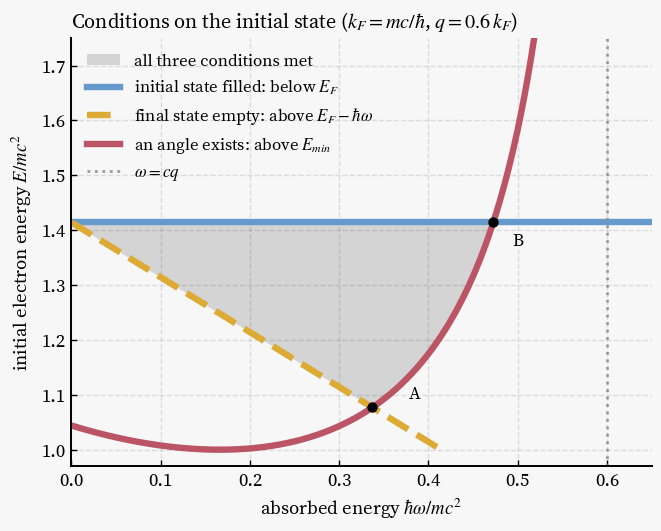

In the interior of a white dwarf, at about two tonnes per cubic centimetre, the Fermi momentum $\hbar k_F$ of the electrons is close to $mc$. Whether a density wave there survives depends partly on whether single electrons can take up its energy. The figure settles this for free Dirac electrons at zero temperature and a wave that delivers energy $\hbar\omega$ and momentum $\hbar q$, with $q=0.6\,k_F$. Energies include the rest energy.

**Blue line.** An electron must be there to absorb, so its initial energy lies below the Fermi energy $E_F$.

**Dashed line.** The Pauli principle requires an empty final state. This leaves a wedge whose height at each point is exactly $\hbar\omega$: a gentler wave reaches only a thinner layer under the Fermi surface.

**Red curve.** The momentum must fit too. For a given $q$, the energy gained depends on the angle between the electron's motion and the wave, and below the red curve no angle gives the right amount. Left of A this curve runs beneath the dashed line and excludes nothing that Pauli had not already excluded. Right of A it takes over as the lower edge.

Point A can be decoded. Its height is about $1.08\,mc^2$, so the initial momentum is $\sqrt{1.08^2-1}\approx0.4$ in units of $mc$. Adding 0.6 gives 1: the electron moves along the wave and lands on the Fermi surface. At B it starts from the Fermi surface and ends at 1.6. No electron can absorb more than that at this $q$.

**Dotted line.** Here the wave's phase velocity $\omega/q$ equals $c$. Read the energy at B and divide by 0.6 to get the phase velocity there in units of $c$. The electron's own speed, momentum over energy, is $1/1.41\approx0.71$ before absorption and $1.6/1.89\approx0.85$ after. Your quotient falls between them, because energy gained per momentum gained is the electron's speed averaged over the momentum step. That average always stays below $c$, so the shaded region must close before the dotted line, whatever the density or $q$.

This matters for how hot, young white dwarfs cool. One important channel is the decay of a plasmon, a quantum of collective oscillation, into a neutrino and an antineutrino. Such a pair can carry off the plasmon's energy and momentum only if $\omega>cq$. Those plasmons have much smaller $q$ than the wave drawn here, but the speed argument holds for them as well: they lie on the far side of their own dotted line, where no free electron can absorb them singly. The condition that opens the neutrino channel also closes this competing one.